Student: My attempt at the NF₃ penetration of a heated reactor is marked wrong, and I don't see why. The mean temperature is T = 1100 K and its standard deviation is s_T = 15 K. The penetration p is the fraction of NF₃ that survives, and ⟨ ⟩ averages over gas parcels.

Lecturer: State the model first.

Student: The parcels carry equal amounts of NF₃, exchange none, and each spends a time τ in the hot zone. Removal is first order, with rate constant k = A exp[−E/(R(T + δ))], where R is the gas constant, A and E are constants, and δ is the parcel's temperature deviation. At δ = 0, k = k₀. I take assumed model values, not NF₃ data: E = 200 kJ/mol, τ = 1 s and a Damköhler number Da = k₀τ = 5. Along each path δ is stationary and Gaussian, with zero mean and covariance s_T² exp(−|t − t′|/t_c). The assumed correlation time is t_c = 10 ms. Without any spread the penetration is p₀ = exp(−Da) = 0.674 %.

Lecturer: Now the wrong attempt.

Student: Put b = E/(RT) and y = bδ/T. The standard deviation of y is s = E s_T/(RT²) = 0.298. Since k/k₀ = exp[y/(1 + y/b)], to second order in y

(1) k/k₀ = 1 + y + c y²/2, with c = 1 − 2/b = 0.909.

A parcel with deviation δ leaves with

(2) p = exp(−kτ) ≈ p₀[1 − Da y + (Da² − c Da)y²/2]. (wrong here)

Averaging with ⟨y⟩ = 0 and ⟨y²⟩ = s² gives

(3) ⟨p⟩ = p₀[1 + (Da² − c Da)s²/2]. (wrong here)

That is 1.29 %, which exceeds p₀ by 91 % of its value. So the fluctuations hurt.

Lecturer: Here is the symptom: t_c never entered. You used the mean and variance of δ and nothing else, so your answer should also cover parcels that each spend half their time at T + s_T and half at T − s_T. Work that case directly.

Student: Call the two rate constants k₊ and k₋. Every parcel leaves with p = exp[−τ(k₊ + k₋)/2] = 0.550 %. That is below p₀!

Lecturer: Same mean, same variance, and an effect of the opposite sign. Because c > 0 the rate is convex in temperature, and (1) gives a mean rate constant k₀(1 + c s²/2), larger than k₀.

Student: But a snapshot of my reactor shows cold parcels, and they leak more than the hot ones save.

Lecturer: A snapshot doesn't say how long a parcel stays cold. The faulty line is (2). Writing kτ holds each parcel at one temperature for its whole passage, yet the passage lasts n = τ/t_c = 100 correlation times. You turned rapid fluctuations along one path into permanent differences between parcels. The rate law dp/dt = −kp integrates to

(4) p = exp(−∫k dt),

with t running from 0 to τ. Let Y be the time average of y along one path, and Q that of y². By (1), the integral is Da(1 + Y + cQ/2), so to second order

(5) p = p₀[1 − Da Y − c Da Q/2 + Da² Y²/2].

Student: And averaging puts s² into both quadratic terms, which returns my result.

Lecturer: We do have ⟨Y⟩ = 0 and ⟨Q⟩ = s². But hot and cold stretches partly cancel in Y before it is squared. Thus ⟨Y²⟩ = g s², where g is the correlation exp(−|t − t′|/t_c) averaged over all pairs of times in the passage. The scaled separation u = |t − t′|/τ has weight 2(1 − u), so

(6) g = 2∫₀¹ (1 − u) exp(−nu) du = 2[n − 1 + exp(−n)]/n².

The mended result, to order s², is

(7) ⟨p⟩ = p₀[1 + (g Da² − c Da)s²/2].

The positive term comes from unequal exposure of different parcels, the negative term from the raised mean rate.

Student: Then is (3) ever right?

Lecturer: It is the limit n → 0, where g → 1 and parcels keep their deviations through the hot zone. A small unmixed spread then raises the penetration if Da > 1 − 2RT/E, and hence whenever Da > 1, despite the convex rate. In general the condition is g Da > c. By (6), g falls steadily with n and approaches 2/n for large n. With our other parameters, (7) gives an excess when t_c is longer than 100 ms.

Student: How far off was I?

Lecturer: You used g = 1 where the model has g = 0.0198. Equation (7) gives ⟨p⟩ = 0.553 %, lower than p₀ by 18 % of its value. Your 1.29 % is too large by a factor of 2.3, and you predicted a loss of performance where the model has a gain.

The mean penetration from (7) rises with the correlation time, crossing p₀ at t_c = 100 ms and approaching your result (3) only when t_c is much longer than τ. The plot holds τ = 1 s, Da = 5 and s = 0.298 fixed. Our assumed t_c = 10 ms lies on the side where the fluctuations help.

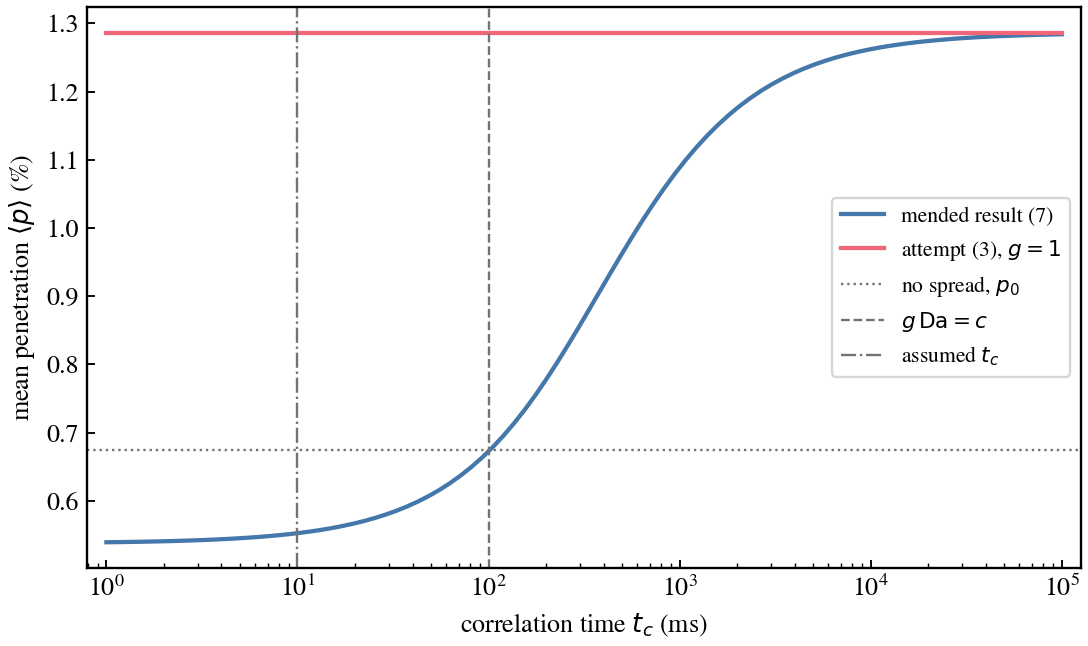

Student: But Da s = 1.49, which is hardly small. Couldn't the gap come from truncating the series?

Lecturer: Test both limits with the unexpanded rate, integrating numerically over the Gaussian out to 8 standard deviations on each side. Permanent deviations give ⟨exp(−kτ)⟩ = 1.33 %, against 1.29 % from (7) with g = 1. For n → ∞, each path's time average of k becomes ⟨k⟩, giving exp(−τ⟨k⟩) = 0.549 %, against 0.538 % from (7) with g = 0. Without any expansion, the same 15 K spread gives penetrations that differ by a factor of 2.4, according to whether parcels keep their deviations or lose them rapidly.